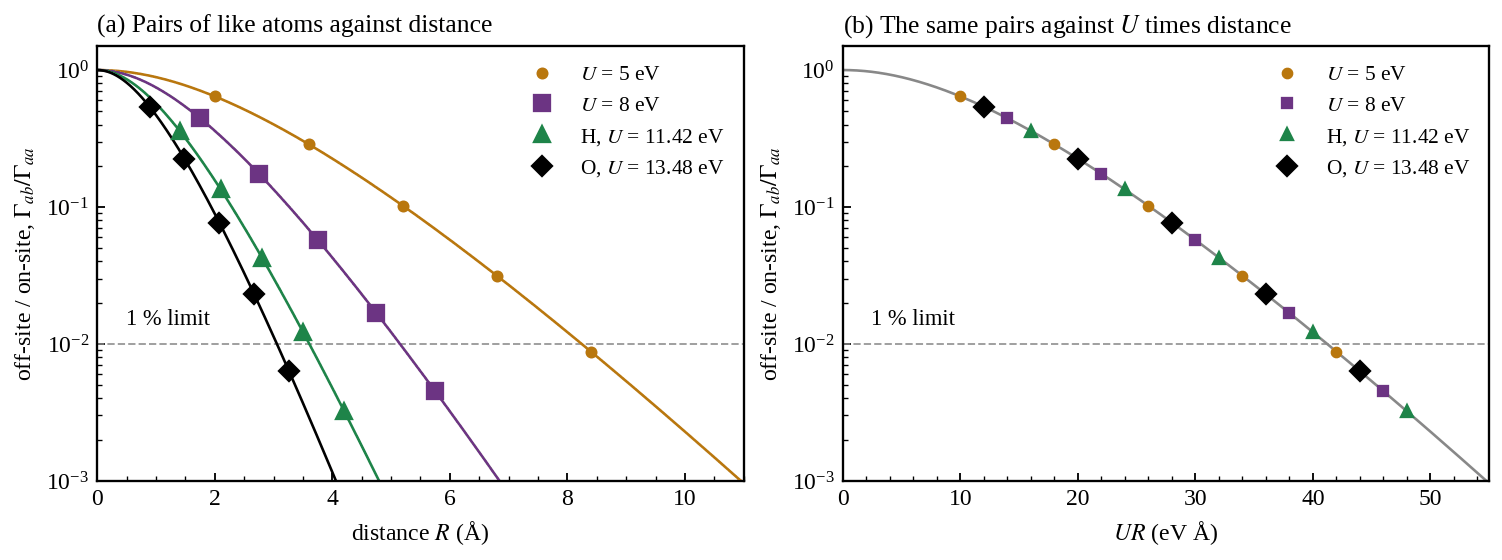

**Purpose.** Choose the distance beyond which the off-site third-order terms of DFTB3 can be dropped for pairs of like atoms, with a coefficient below 1 % of the on-site one.

**Setup.** The third-order energy is $E_3=\frac13\sum_{ab}\Delta q_a^2\,\Delta q_b\,\Gamma_{ab}$, where $\Delta q_a$ is the charge fluctuation on atom $a$. Let $U$ be the Hubbard parameter and $U^d$ its derivative with respect to charge. Then $\Gamma_{aa}=\frac12U^d$, and for $a\neq b$, $\Gamma_{ab}=U^d\,\partial\gamma_{ab}/\partial U_a$. Here $\gamma_{ab}$ is the Coulomb integral between two spherical exponential clouds at distance $R$.

**Claim.** For like atoms, $\Gamma_{ab}/\Gamma_{aa}$ depends only on the product $UR$.

**Proof.** The condition $\gamma_{aa}=U$ makes the inverse width of each cloud proportional to $U$. Two equal clouds have no other internal length, so

$$\gamma_{ab}=U\,G(v),\qquad v=UR,\qquad G(0)=1.$$

Since $\gamma_{ab}$ is symmetric in $U_a$ and $U_b$, its partial derivative at $U_a=U_b=U$ is half the total one:

$$\frac{\partial\gamma_{ab}}{\partial U_a}=\frac12\frac{d}{dU}\big[U\,G(UR)\big]=\frac12\big[G(v)+vG'(v)\big].$$

Dividing by $\Gamma_{aa}$ cancels both $U^d$ and the factor $\frac12$:

$$\frac{\Gamma_{ab}}{\Gamma_{aa}}=\frac{d}{dv}\big[v\,G(v)\big].\qquad\blacksquare$$

Because $vG=R\gamma_{ab}$, the ratio measures how fast $\gamma_{ab}$ is still approaching $1/R$. The Coulomb tail itself contributes nothing, which is why a short cutoff is possible here and not for $\gamma_{ab}$.

**Test.** Follow three curves in panel (a) to the bottom edge, at $10^{-3}$. Orange leaves at about 10.9 Å, purple at 6.8 Å and black at 4.1 Å. Multiplied by their $U$, these give 55, 54 and 55 eV Å, equal within reading error. Panel (b) shows the same collapse at every height.

**Choosing the cutoff.** In panel (b), read the abscissa $v_c$ where the grey curve meets the dashed line. Then

$$R_c=\frac{v_c}{U}.$$

$U^d$ is not needed. If one cutoff must serve the like pairs of several elements, the smallest $U$ sets it. If the cutoff is already fixed at 4 Å, the condition becomes $U\ge v_c/4$ Å; a vertical line at 4 Å in panel (a) shows which of the four cases pass. Tightening the tolerance tenfold, to 0.1 %, lengthens $R_c$ by only about a third.

Two conditions apply. The tolerance concerns one pair's coefficient, so many charged neighbours can add up to more. And $\gamma_{ab}$ is used here without the extra damping often applied to pairs with hydrogen; that damping brings in another length, so the green curve should not set a cutoff for a damped calculation.